\section*{Ripple temperature of a glass interposer under a modulated heater}

\subsection*{Question}

A wide, thin-film heater covers the top face of a glass interposer of thickness $L=$ 300 $\mu$m. The bottom face is held at a fixed temperature by an ideal heat sink. The heater delivers to the glass the flux
\begin{equation}
q(t)=q_0\,(1+\cos\omega t),\qquad \omega=2\pi f,
\label{flux}
\end{equation}
with $q_0=$ 10 W/cm$^2$ and $f=$ 100 Hz. The glass is a model material with assumed conductivity $k=$ 1 W/(m\,K), assumed density $\rho=$ 2500 kg/m$^3$ and assumed specific heat $c=$ 800 J/(kg\,K). A sensor is buried at the depth $x_s=$ 80 $\mu$m.

\emph{Ripple} means the amplitude of the oscillating part of the temperature. \emph{Steady rise} means the time average of the surface temperature above the sink.

\begin{enumerate}
\item[(a)] Derive the ripple in a half-space and evaluate it for the reference case. (6 marks)
\item[(b)] The modulation frequency is raised to 400 Hz. (4 marks)
\item[(c)] The conductivity is doubled. (6 marks)
\item[(d)] The volumetric heat capacity $\rho c$ is doubled instead. (4 marks)
\item[(e)] The heater is driven by a sinusoidal current of frequency 100 Hz without a direct component, at the same mean power. (4 marks)
\item[(f)] The interposer is thinned to 50 $\mu$m, and then to 20 $\mu$m. (8 marks)
\end{enumerate}

In parts (b) to (f) each change starts from the reference case. Predict the sign of the effect by reasoning first, then calculate its size. In parts (a) to (e) the oscillating part is treated as if the glass were a half-space; part (f) tests this premise at the surface.

\subsection*{Premises}

Heat flows along $x$ alone, measured downward from the heater. The properties do not depend on temperature. The heater stores no heat, loses none upward, and has a constant electrical resistance. Initial transients have died out. The heat equation is then linear, so the mean flux and the oscillating flux can be treated separately.

The mean flux $q_0$ crosses the whole thickness and gives the steady rise
\begin{equation}
\bar T=\frac{q_0L}{k},
\label{steady}
\end{equation}
which is 30 K in the reference case.

\subsection*{Solution (a): the reference ripple}

Write the oscillating temperature as $\theta(x,t)=\mathrm{Re}\,[\Theta(x)e^{i\omega t}]$. With this sign convention a negative phase of $\Theta$ is a lag behind the flux. The heat equation $\rho c\,\partial_t\theta=k\,\partial_x^2\theta$ becomes
\begin{equation}
\Theta''=\sigma^2\Theta,\qquad \sigma^2=\frac{i\omega}{\alpha},\qquad \alpha=\frac{k}{\rho c}.
\label{helm}
\end{equation}
Since $(1+i)^2=2i$, the root with positive real part is
\begin{equation}
\sigma=\frac{1+i}{\delta},\qquad \delta=\sqrt{\frac{2\alpha}{\omega}}.
\label{delta}
\end{equation}
In a half-space the solution must stay bounded as $x\to\infty$, which leaves $\Theta=Ae^{-\sigma x}$. The surface condition $-k\Theta'(0)=q_0$ gives $A=q_0/(k\sigma)$. From $1+i=\sqrt2\,e^{i\pi/4}$ follows
\begin{equation}
A=\frac{q_0\delta}{\sqrt2\,k}\,e^{-i\pi/4}
=\frac{q_0}{\sqrt{k\rho c\,\omega}}\,e^{-i\pi/4}.
\label{amp}
\end{equation}
The full wave is therefore
\begin{equation}
\theta(x,t)=\frac{q_0}{\sqrt{k\rho c\,\omega}}\,e^{-x/\delta}
\cos\!\left(\omega t-\frac{x}{\delta}-\frac{\pi}{4}\right).
\label{wave}
\end{equation}
The surface temperature lags the flux by $\pi/4$, one eighth of a cycle, and the ripple falls by a factor $e$ over each depth $\delta$.

For the reference case $\delta=$ 39.9 $\mu$m, and the surface ripple is 2.82 K. The lag corresponds to a delay of $1/(8f)=$ 1.25 ms. At the sensor the ripple is 0.380 K, with a lag of 159.9 degrees.

\emph{Marks:} 2 for equation (\ref{delta}), 2 for the surface condition and its amplitude, 1 for the phase, 1 for the values.

\subsection*{Solution (b): higher frequency}

\textbf{Reasoning.} In the positive half of a cycle the oscillating flux brings in the heat $2q_0/\omega$ per area. A fourfold frequency cuts this heat to a quarter. The heat is also spread over a thinner layer, because $\delta\propto\omega^{-1/2}$, and this layer is half as thick. A quarter of the heat in half of the heat capacity gives half the temperature swing. The ripple must fall, and by a factor of 2 rather than 4.

\textbf{Calculation.} From equation (\ref{amp}),
\begin{equation}
\frac{|A'|}{|A|}=\sqrt{\frac{\omega}{\omega'}}=\frac12 .
\label{freq}
\end{equation}
The surface ripple falls to 1.41 K and the decay depth to 19.9 $\mu$m. The phase lag stays at $\pi/4$, since equation (\ref{amp}) contains no frequency in its phase. The delay does change: it is one eighth of a shorter period, 0.312 ms. The steady rise in equation (\ref{steady}) does not contain $\omega$ and stays as it was.

Keeping the heated depth fixed would give a factor of 4. For a layer of fixed thickness $d$ the swing would scale as $q_0/(\omega\rho c\,d)$, but here the thickness follows $\delta$.

\emph{Marks:} 2 for the reasoning with both effects, 1 for the ripple, 1 for distinguishing phase from delay.

\subsection*{Solution (c): doubled conductivity}

\textbf{Reasoning.} At the surface, a higher conductivity lets each pulse of heat reach deeper glass. More material shares the heat, so the surface ripple falls. At the sensor two effects compete: the wave starts smaller, but it decays less on the way. To see which one wins, take the logarithm of the ripple in equation (\ref{wave}) and differentiate at fixed $\rho c$ and $\omega$. As $\delta\propto\sqrt k$,
\begin{equation}
\frac{\partial\ln|\Theta(x)|}{\partial\ln k}=-\frac12+\frac{x}{2\delta}.
\label{ksens}
\end{equation}
A rise in $k$ lowers the ripple where $x<\delta$ and raises it where $x>\delta$. While $k$ doubles, $\delta$ grows from 39.9 to 56.4 $\mu$m. The sensor lies deeper than both values, so the derivative is positive throughout the change. The sensor ripple must rise although the surface ripple falls.

\textbf{Calculation.} The surface ripple is divided by $\sqrt2$ and becomes 1.99 K. At depth $x$ the ratio of new to old ripple is
\begin{equation}
\frac{|\Theta'(x)|}{|\Theta(x)|}=\frac{1}{\sqrt2}
\exp\!\left[\frac{x}{\delta}\left(1-\frac{1}{\sqrt2}\right)\right],
\label{kratio}
\end{equation}
where $\delta$ is the reference depth and the prime marks the changed case. At the sensor the ratio is 1.27, and the ripple rises to 0.483 K. Its lag falls to 126.2 degrees, because the phase travels fewer decay depths to the sensor.

Setting the ratio in equation (\ref{kratio}) to 1 gives the depth at which doubling $k$ leaves the ripple unchanged:
\begin{equation}
x_*=\frac{\delta\ln2}{2\left(1-1/\sqrt2\right)}.
\label{cross}
\end{equation}
This is 47.2 $\mu$m, shallower than the sensor, which confirms the predicted sign. The steady rise is halved to 15 K by equation (\ref{steady}), so conductivity acts more strongly on the steady rise than on the surface ripple.

\emph{Marks:} 1 for the surface sign, 2 for the argument at the sensor, 2 for the ripple values, 1 for the steady rise.

\subsection*{Solution (d): doubled heat capacity}

\textbf{Reasoning.} Conductivity and heat capacity enter the surface ripple through their product. Doubling $\rho c$ must therefore lower the surface ripple by the same factor as doubling $k$. Inside the glass the two changes differ. A larger heat capacity reduces $\alpha$, so the wave decays faster. The sensor now sees a smaller wave at the start and a stronger decay on the way. Both effects have the same sign:
\begin{equation}
\frac{\partial\ln|\Theta(x)|}{\partial\ln(\rho c)}=-\frac12-\frac{x}{2\delta}.
\label{csens}
\end{equation}
The ripple falls at every depth, and its relative fall grows with depth.

\textbf{Calculation.} The surface ripple is 1.99 K, equal to that in part (c). The decay depth shrinks to 28.2 $\mu$m. The ratio at depth $x$ is
\begin{equation}
\frac{|\Theta'(x)|}{|\Theta(x)|}=\frac{1}{\sqrt2}
\exp\!\left[-\frac{x}{\delta}\left(\sqrt2-1\right)\right].
\label{cratio}
\end{equation}
At the sensor this ratio is 0.308, and the ripple falls to 0.117 K. The lag there grows to 207.5 degrees. The steady rise is unchanged, since no heat is stored on average over a cycle.

A surface measurement of the ripple alone thus cannot tell the change in part (c) from this one. The sensor can, because its ripple moves in opposite directions.

\emph{Marks:} 2 for the two signs by reasoning, 1 for the surface ripple, 1 for the sensor ripple.

\subsection*{Solution (e): alternating current without a direct component}

\textbf{Reasoning.} The heating power depends on the square of the current, so both half-waves of the current heat the film. The flux has two maxima in each current cycle and oscillates at twice the current frequency. It still falls to zero between the maxima, so at equal mean power its oscillating amplitude is as large as before. The same flux amplitude at double frequency gives a smaller ripple, by the square-root law of part (b).

\textbf{Calculation.} Let the current be $I_0\cos\omega t$, the heater resistance $R_h$ and the heater area $S$. Then
\begin{equation}
q(t)=\frac{I_0^2R_h}{S}\cos^2\omega t
=\frac{I_0^2R_h}{2S}\,(1+\cos2\omega t).
\label{joule}
\end{equation}
Equal mean power requires $I_0^2R_h/(2S)=q_0$. The oscillating flux has the amplitude $q_0$ and the angular frequency $2\omega$, hence
\begin{equation}
|A'|=\frac{q_0}{\sqrt{2k\rho c\,\omega}}=\frac{|A|}{\sqrt2}.
\label{double}
\end{equation}
The surface ripple falls to 1.99 K and the decay depth to 28.2 $\mu$m. The lag is again $\pi/4$, now counted in the phase of the flux at double frequency. The delay is 0.625 ms, half of its reference value. The steady rise is unchanged.

\emph{Marks:} 2 for the doubled frequency with unchanged flux amplitude, 2 for the ripple and the delay.

\subsection*{Solution (f): thinner interposer}

\textbf{Reasoning.} The sink fixes the temperature at $x=L$, so the oscillating part must vanish there. The wave is reflected with inverted sign. On its return to the heater it has been multiplied by $-e^{-2\sigma L}$. The flux at the heater is prescribed, so the returning wave is reflected there without a change of sign and counts twice in the surface temperature. To first order in the reflection, the half-space amplitude is multiplied by
\begin{equation}
1-2e^{-2\sigma L}=1-2e^{-2y}(\cos2y-i\sin2y),\qquad y=\frac{L}{\delta}.
\label{echo}
\end{equation}
The sign of the effect on the ripple is opposite to that of $\cos2y$. At 50 $\mu$m the round-trip phase $2y$ is 2.51 rad, which lies between $\pi/2$ and $\pi$. The cosine is negative, so the ripple \emph{rises} although the sink has moved closer. The sine is positive, so the lag becomes smaller than $\pi/4$. The first-order estimate of the ripple ratio is $1-2e^{-2y}\cos2y=$ 1.13.

At 20 $\mu$m the decay depth exceeds the thickness. Heat then crosses the glass with little storage, and the quasi-steady estimate of the ripple is $q_0L/k=$ 2 K. This is below the reference ripple, so the second thinning should lower it.

\textbf{Calculation.} The solution of equation (\ref{helm}) with $\Theta(L)=0$ and $-k\Theta'(0)=q_0$ is
\begin{equation}
\Theta(x)=\frac{q_0}{k\sigma}\,\frac{\sinh[\sigma(L-x)]}{\cosh\sigma L},
\qquad
\Theta(0)=\frac{q_0}{k\sigma}\tanh\sigma L .
\label{slab}
\end{equation}
The factor $\tanh\sigma L$ is the full correction to the half-space. With $\sigma L=(1+i)y$ it reads
\begin{equation}
\tanh\sigma L=\frac{\sinh2y+i\sin2y}{\cosh2y+\cos2y},
\label{tanh}
\end{equation}
and its modulus is
\begin{equation}
G=|\tanh\sigma L|=\sqrt{\frac{\cosh2y-\cos2y}{\cosh2y+\cos2y}} .
\label{gain}
\end{equation}
Thus $G>1$ when $\cos2y<0$, which confirms the sign rule beyond first order. The surface lag is
\begin{equation}
\varphi=\frac{\pi}{4}-\arctan\frac{\sin2y}{\sinh2y}.
\label{lag}
\end{equation}
At the original thickness $\tanh\sigma L$ differs from 1 by less than one thousandth, for the reference depth and also for the larger depth of part (c). This justifies the half-space for the surface ripple in parts (a) to (e).

At 50 $\mu$m, $G=$ 1.14: the surface ripple rises to 3.22 K and the lag falls to 39.4 degrees. The steady rise drops to 5 K. The highest surface temperature in the cycle, steady rise plus ripple, therefore falls from 32.8 to 8.22 K above the sink, although the ripple has grown.

At 20 $\mu$m, $G=$ 0.695: the ripple is 1.96 K and the lag 9.4 degrees. The change of sign between the two cases lies at $2y=\pi/2$, that is, at the thickness $\pi\delta/4=$ 31.3 $\mu$m.

How does the surface ripple change as the interposer is thinned step by step? The figure shows $|\Theta(0)|$ from equation (\ref{slab}) against $L$, with the flux amplitude, the frequency of 100 Hz and the glass properties held at their reference values. As $L$ decreases, the ripple first stays close to the half-space value, then rises to a maximum, and finally falls steeply, crossing the half-space value at 31.3 $\mu$m.

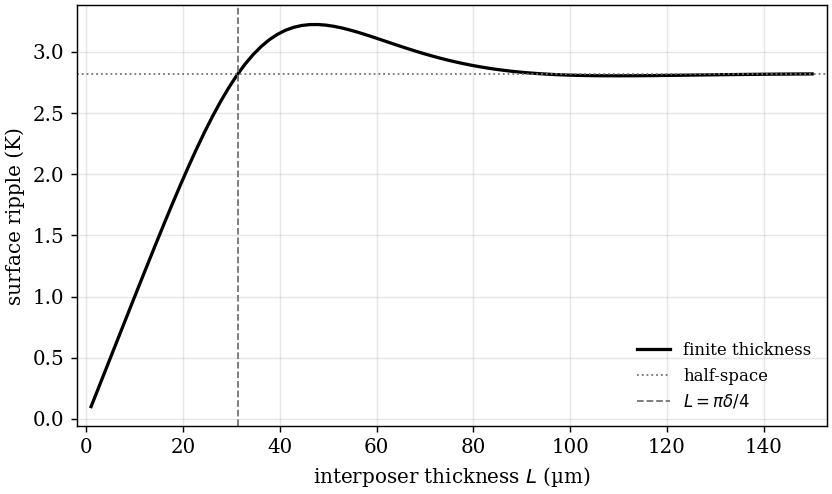

\emph{Marks:} 3 for the reflection argument, 2 for equation (\ref{slab}), 2 for the ripple values, 1 for separating ripple from steady rise.

\subsection*{Summary of results}

All values refer to the surface of the model interposer. The lag is counted in the phase of the oscillating flux.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & Ripple (K) & Lag (degrees) & Steady rise (K)\\
\hline
(a) reference & 2.82 & 45.0 & 30\\
(b) 400 Hz & 1.41 & 45.0 & 30\\
(c) $k$ doubled & 1.99 & 45.0 & 15\\
(d) $\rho c$ doubled & 1.99 & 45.0 & 30\\
(e) alternating current & 1.99 & 45.0 & 30\\
(f) 50 $\mu$m & 3.22 & 39.4 & 5\\
(f) 20 $\mu$m & 1.96 & 9.4 & 2\\
\hline
\end{tabular}
\end{center}